Minimum coil current for a pure inductive discharge

RESULT

A discharge is purely inductive when all the power it receives comes from the electric field induced by the alternating current in a coil. Let the coil carry a sinusoidal current of peak value I, and let n be the electron density. Suppose that the plasma adds to the coil the series resistance

R(n) = 2R_m x/(1 + x²), with x = n/n₀,   (1)

and that it loses the power

P_loss = Bn,   (2)

where R_m, n₀ and B are positive constants. Then a steady state with n > 0 exists if and only if I exceeds

I_min = √(Bn₀/R_m).   (3)

For each I > I_min there is one such state, and its density is

n = n₀ √[(I/I_min)² − 1].   (4)

PROBLEM

An inductive source for deep silicon etching is fed with SF₆ at a pressure p = 5 Pa and driven at a frequency f = 2 MHz. The gas and the source are represented by a model with the following assumed parameters. All numerical results belong to this model and are not properties of SF₆ or of a particular reactor.

Gas temperature: T_g = 400 K
Plasma volume: V_p = 0.006 m³
Mean radius of the ring in which the plasma current flows: r = 0.08 m
Cross-section of this ring: S = 0.003 m²
Magnetic self-inductance of the ring: L₂ = 10⁻⁷ H
Mutual inductance of coil and ring: M = 4 × 10⁻⁷ H
Resistance of the coil itself: R_c = 0.5 Ω
Rate coefficient for electron momentum transfer: K_m = 2 × 10⁻¹³ m³/s
Rate coefficient for ionization: K_iz = 10⁻¹⁷ m³/s
Energy lost by the plasma per electron–ion pair created: ε_T = 300 eV

The constants are the elementary charge e = 1.602 × 10⁻¹⁹ C, the electron mass m_e = 9.109 × 10⁻³¹ kg and the Boltzmann constant k_B = 1.381 × 10⁻²³ J/K.

The model rests on five premises.

1. The coil and the plasma form a transformer. Its secondary is a single ring of fixed shape, with the current spread uniformly over the cross-section. No power is coupled capacitively.

2. The electron density n is uniform in the volume V_p, which contains the ring. The electrons carry the ring current, and their motion is limited by collisions with the gas. Their inertia is left out in parts (a) to (e) and restored in part (f).

3. The gas is ideal. Its density and the quantities K_m, K_iz and ε_T do not depend on n or on I.

4. The energy ε_T includes every loss of the plasma: the energy that electrons give up in collisions and the energy that charged particles carry to the walls.

5. When the density varies, it does so slowly enough for powers averaged over a radio-frequency period to apply. The energy content of the plasma is then Gn, with G a positive constant, and the loss keeps its steady-state form.

Currents, voltages and fields are complex amplitudes with the time factor exp(iωt), where ω = 2πf. Their moduli are peak values, and the coil current I is taken real and positive. Powers are averages over one period.

(a) Derive the resistance (1) and find R_m and n₀.

(b) Derive the loss (2) and the formulas (3) and (4). Find B and I_min, and the electric field in the ring in a steady state.

(c) Find the steady density and the absorbed power for coil currents of 12 A and 20 A.

(d) Decide whether the steady states are stable when the amplitude of the coil current is held fixed.

(e) Find the least power that must be delivered to the coil terminals, the efficiency of power transfer at 20 A, and the density and current when 1000 W is delivered.

(f) Find how electron inertia changes the minimum current and the density at 20 A.

ANSWERS

(a) R_m = 10.1 Ω and n₀ = 8.57 × 10¹⁷ m⁻³.

(b) B = 2.61 × 10⁻¹⁵ W m³ and I_min = 14.9 A (peak). The field in the ring has the peak value 149 V/m in every steady state with n > 0.

(c) At 12 A no inductive discharge can be sustained. At 20 A the density is 7.65 × 10¹⁷ m⁻³ and the plasma absorbs 2.00 kW.

(d) The state (4) is stable. For I ≤ I_min any initial density decays to zero.

(e) The delivered power must exceed 55.6 W. The efficiency at 20 A is 95.2 %. A delivered power of 1000 W gives n = 3.58 × 10¹⁷ m⁻³ at I = 16.2 A.

(f) The minimum current rises by 0.24 %, and the density at 20 A falls by 7.8 %.

SOLUTION

(a) The resistance seen by the coil

By the ideal gas law the gas density is

n_g = p/(k_B T_g) = (5 Pa)/[(1.381 × 10⁻²³ J/K)(400 K)] = 9.05 × 10²⁰ m⁻³.

The collision frequency for momentum transfer and the angular frequency of the drive are

ν = n_g K_m = 1.81 × 10⁸ s⁻¹,   ω = 2πf = 1.26 × 10⁷ s⁻¹.

In a field of amplitude E the drift velocity v of the electrons obeys

iωm_e v = −eE − m_e νv.

The current density is −env = σE, so the conductivity is

σ = e²n/[m_e(ν + iω)].   (5)

The term iω comes from the inertia. Leaving it out, by premise 2, gives σ = e²n/(m_e ν). The ring has the length ℓ = 2πr = 0.503 m and therefore the resistance

R_p = ℓ/(σS) = ℓm_e ν/(e²nS).   (6)

Let U be the voltage across the coil, L₁ the self-inductance of the coil and I_p the current in the ring. The ring is closed on itself, so Kirchhoff's voltage law for the two circuits reads

U = (R_c + iωL₁)I + iωM I_p,

0 = iωM I + (R_p + iωL₂)I_p.

The second equation gives

I_p = −iωM I/(R_p + iωL₂).   (7)

Inserting this in the first gives the impedance at the coil terminals,

U/I = R_c + iωL₁ + ω²M²/(R_p + iωL₂).

The inductance L₁ does not enter the real part. That part is R_c + R, where the contribution of the plasma is

R = ω²M²R_p/(R_p² + ω²L₂²).   (8)

By (6), R_p is inversely proportional to n. The ratio x = ωL₂/R_p is therefore proportional to n and can be written x = n/n₀, with

n₀ = ℓm_e ν/(e²SωL₂).   (9)

Thus n₀ is the density at which the resistance of the ring equals its reactance. Putting R_p = ωL₂/x in (8) gives

R = (ωM²/L₂) x/(1 + x²),

which is (1) with

R_m = ωM²/(2L₂).   (10)

Since R_m − R = R_m(1 − x)²/(1 + x²) is zero at x = 1 and positive elsewhere, R_m is the maximum of R and is reached at n = n₀.

The two reactances are ωL₂ = 1.26 Ω and ωM = 5.03 Ω. Hence

R_m = (ωM)²/(2ωL₂) = (5.027 Ω)²/(2 × 1.257 Ω) = 10.05 Ω,

n₀ = (0.5027 m)(9.109 × 10⁻³¹ kg)(1.811 × 10⁸ s⁻¹)/[(1.602 × 10⁻¹⁹ C)²(0.003 m²)(1.257 Ω)] = 8.57 × 10¹⁷ m⁻³.

The unit of n₀ follows from 1 Ω = 1 kg m² s⁻¹ C⁻², which turns the denominator into kg m⁴ s⁻¹ against kg m s⁻¹ in the numerator.

(b) Power balance and minimum current

Each electron ionizes the gas at the rate n_g K_iz = 9050 s⁻¹. The volume holds nV_p electrons, so nV_p n_g K_iz pairs are created per unit time. By premise 4 each pair costs the energy ε_T, and the loss is P_loss = Bn with

B = V_p n_g K_iz ε_T.   (11)

By premise 3 this coefficient is independent of n and I, which establishes (2). Its value is

B = (0.006 m³)(9050 s⁻¹)(4.81 × 10⁻¹⁷ J) = 2.61 × 10⁻¹⁵ W m³.

The loss at the density n₀ sets the scale of power,

P₀ = Bn₀ = 2.24 kW.

The mean of cos²ωt over a period is 1/2, so the ring dissipates ½|I_p|²R_p. By (7) and (8) this equals ½I²R, and with (1) the absorbed power is

P_abs = I²R_m x/(1 + x²).   (12)

In a steady state P_abs = P_loss, that is,

I²R_m x/(1 + x²) = Bn₀x.

One solution is x = 0, the state without plasma, and it exists at every current. For x > 0 both sides may be divided by x, which leaves

1 + x² = I²R_m/(Bn₀) = (I/I_min)²,   (13)

with I_min defined by (3). As x runs through the positive numbers, the left side increases monotonically and takes every value above 1 once. Equation (13) therefore has no positive root for I ≤ I_min and one positive root for I > I_min. That root is x = √[(I/I_min)² − 1], which proves (3) and (4). The density tends continuously to zero as I approaches I_min from above.

With the values found above,

I_min = √(P₀/R_m) = √[(2237 W)/(10.05 Ω)] = 14.9 A,

where 1 W/Ω = 1 A² has been used. This is a peak value. The corresponding root-mean-square current is I_min/√2 = 10.5 A.

The same threshold follows from the electric field in the ring. By Ohm's law the peak field is |E| = R_p|I_p|/ℓ, and (7) gives

|E| = ωMI/[ℓ√(1 + x²)].   (14)

The factor ωMI/ℓ is the field that the coil induces when there is no plasma. The factor 1/√(1 + x²) is the screening by the ring current. The Joule power in the ring volume ℓS is

½σ|E|²ℓS = ne²|E|²ℓS/(2m_e ν).

Equating it to Bn cancels the density and fixes the field needed to sustain the discharge,

E_s = √[2m_e νB/(e²ℓS)] = 149 V/m.   (15)

Every steady state with n > 0 has |E| = E_s, whatever the coil current. By (14) screening lowers the field, so the unscreened field ωMI/ℓ has to exceed E_s. This requires a current above

ℓE_s/(ωM) = (0.5027 m)(149.2 V/m)/(5.027 Ω) = 14.9 A.

At a larger current the steady density is the one at which screening reduces the field to E_s. Inserting (9) and (10) in (3), or (15) in ℓE_s/(ωM), gives the same expression,

I_min = [1/(ωM)] √[2ℓm_e νB/(e²S)].   (16)

The self-inductance L₂ has cancelled. At fixed ν, B and ring dimensions, the minimum current is inversely proportional to the frequency and to the mutual inductance.

(c) The two operating currents

Write u = I/I_min. By (2), (3) and (12) the ratio of absorbed to lost power at any density n > 0 is

P_abs/P_loss = u²/(1 + x²).   (17)

At I = 12 A one has u² = 0.647. The ratio (17) is then below 0.647 at every density. The plasma loses more than it absorbs, and no steady inductive discharge exists.

At I = 20 A one has u² = 1.798, and (4) gives

x = √(u² − 1) = 0.893,

n = n₀x = 7.65 × 10¹⁷ m⁻³.

The power lost at this density is

P_loss = Bn = (2.61 × 10⁻¹⁵ W m³)(7.65 × 10¹⁷ m⁻³) = 2.00 kW.

From (1) the plasma resistance seen by the coil is R = 9.99 Ω, so the absorbed power is

P_abs = ½I²R = ½(20 A)²(9.99 Ω) = 2.00 kW,

equal to the loss. In the ring itself the resistance is R_p = ωL₂/x = 1.41 Ω, and by (7) the peak current is

|I_p| = (M/L₂) I x/√(1 + x²) = 53.3 A.

These values give the same power once more as ½|I_p|²R_p.

The absorbed power (12) rises above the straight loss line (2) only if it leaves the origin with the steeper slope, as the plot of both powers against n/n₀ shows for three fixed coil currents. At 12 A the absorption lies below the loss at every positive density, and at I_min = 14.9 A it is tangent to the loss line at the origin. At 20 A it starts above the line and crosses it at the steady state n/n₀ = 0.893, where both powers are 2.00 kW.

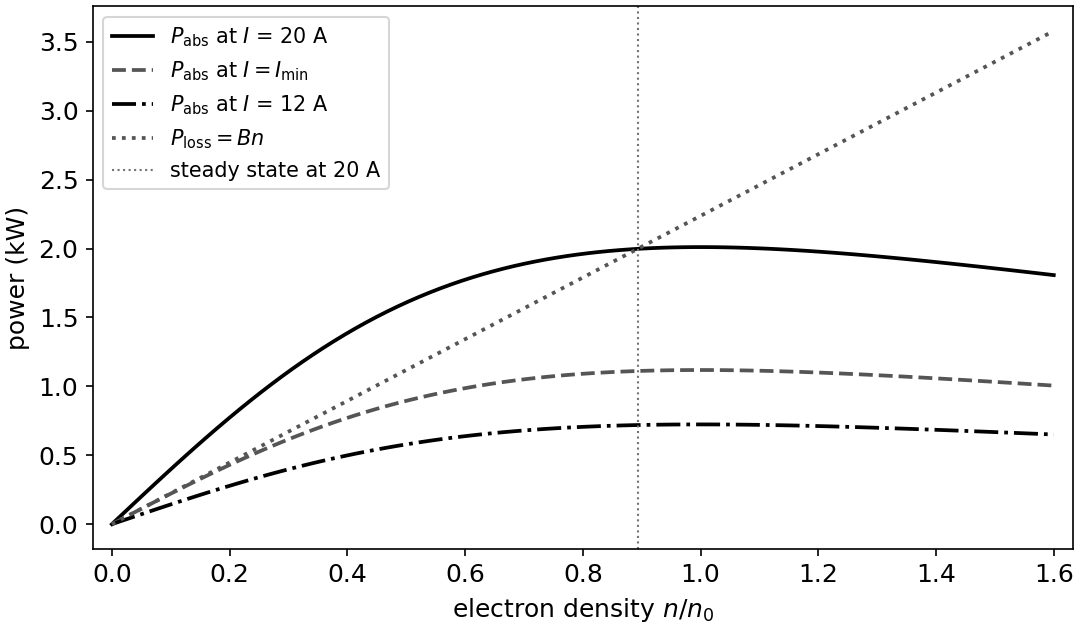

Logarithmic differentiation of (4) gives the response of the density to the current,

d(ln n)/d(ln I) = u²/(u² − 1).   (18)

This is 2.25 at 20 A. It grows without bound as I approaches I_min from above. It tends to 1 for large u, where n/n₀ approaches I/I_min.

(d) Stability at fixed coil current

By premise 5 the energy balance of a plasma that is not in a steady state is

G dn/dt = P_abs − P_loss.

Divide by Bn₀ and introduce the time τ = G/B. With (17) the balance becomes

τ dx/dt = x[u²/(1 + x²) − 1] = x(u² − 1 − x²)/(1 + x²).   (19)

For u ≤ 1 the right side is negative at every x > 0. The density falls monotonically to zero, which is the one steady state available. For u < 1 and x → 0 the decay is exponential, with the rate (1 − u²)/τ. At 12 A this rate is 0.353/τ.

For u > 1 let x_s = √(u² − 1) be the steady value. The right side of (19) is then x(x_s² − x²)/(1 + x²), which is positive for 0 < x < x_s and negative for x > x_s. Any positive initial density therefore moves monotonically to n₀x_s. The state (4) is stable, and the state n = 0 is unstable.

The rates near these two states follow from the derivative of the right side of (19) with respect to x. The derivative is u² − 1 at x = 0 and −2(u² − 1)/u² at x = x_s. At 20 A a small initial density thus grows at the rate 0.798/τ, and a small deviation from the steady density decays at the rate 0.887/τ. Both rates tend to zero as I approaches I_min.

Equation (19) keeps x at zero if it starts at zero. The current I_min is therefore the threshold for sustaining a discharge in which electrons are already present.

(e) Delivered power and efficiency

The power delivered to the coil terminals is the sum of the power absorbed by the plasma and the loss in the coil,

P_tot = ½I²(R + R_c).

In a steady state ½I²R = P₀x, and (13) gives I² = (P₀/R_m)(1 + x²). Hence

P_tot = P₀[x + κ(1 + x²)], with κ = R_c/(2R_m) = 0.0249.   (20)

The right side increases monotonically with x from the value κP₀ at x = 0. A discharge therefore requires a delivered power above

P_min = κP₀ = ½I_min²R_c = ½(14.92 A)²(0.5 Ω) = 55.6 W.

At the threshold all of this power heats the coil, since the power absorbed by the plasma vanishes with n.

The efficiency of power transfer is defined as

η = P_abs/P_tot = R/(R + R_c).   (21)

At 20 A the coil dissipates ½I²R_c = 100 W, the delivered power is 2.10 kW and η = 95.2 %. The efficiency increases with R, so it is greatest at x = 1. By (13) this point lies at I = √2 I_min = 21.1 A, where η = R_m/(R_m + R_c) = 95.3 %.

Equations (4), (2), (1) and (21) give the following steady states.

I (A) | I/I_min | n (m⁻³) | P_abs (kW) | η (%)
15 | 1.01 | 9.04 × 10¹⁶ | 0.236 | 80.8
16 | 1.07 | 3.32 × 10¹⁷ | 0.868 | 93.1
20 | 1.34 | 7.65 × 10¹⁷ | 2.00 | 95.2
25 | 1.68 | 1.15 × 10¹⁸ | 3.01 | 95.1
30 | 2.01 | 1.49 × 10¹⁸ | 3.90 | 94.5

When the delivered power is prescribed, (20) is a quadratic equation for x. For P_tot > P_min its positive root is

x = [√(1 + 4κ(P_tot/P₀ − κ)) − 1]/(2κ).   (22)

For P_tot = 1000 W the ratio P_tot/P₀ is 0.447, and (22) gives x = 0.418. The density and the coil current are then

n = n₀x = 3.58 × 10¹⁷ m⁻³,

I = I_min√(1 + x²) = 16.2 A.

(f) Electron inertia

Keep the full conductivity (5) and define

q = ω/ν = 0.0694.

The impedance ℓ/(σS) of the ring is now R_p(1 + iq), with R_p still given by (6). The added term is a reactance and dissipates no power. In (7) and (8) the reactance ωL₂ is replaced by ωL₂ + qR_p, so that

R = ω²M²R_p/[R_p² + (ωL₂ + qR_p)²].

Let n₀, R_m and I_min keep the definitions (9), (10) and (3). Substituting R_p = ωL₂/x gives

R = 2R_m x/[1 + (x + q)²].   (23)

For x > 0 the balance ½I²R = Bn₀x becomes

1 + (x + q)² = (I/I_min)².

The left side increases monotonically from 1 + q² at x = 0. A steady discharge therefore exists for currents above

I′_min = I_min√(1 + q²),   (24)

and its density is

n′ = n₀(√[(I/I_min)² − 1] − q).   (25)

For q → 0 these expressions reduce to (3) and (4). The relative rise of the threshold, √(1 + q²) − 1, begins with q²/2 and is of second order in q. The change of the density is of first order: at every current above I′_min the density lies below (4) by the same amount, qn₀ = 5.95 × 10¹⁶ m⁻³.

For the model source the minimum current rises from 14.92 A to 14.95 A, or by 0.24 %. The density at 20 A falls from 7.65 × 10¹⁷ m⁻³ to 7.06 × 10¹⁷ m⁻³, or by 7.8 %.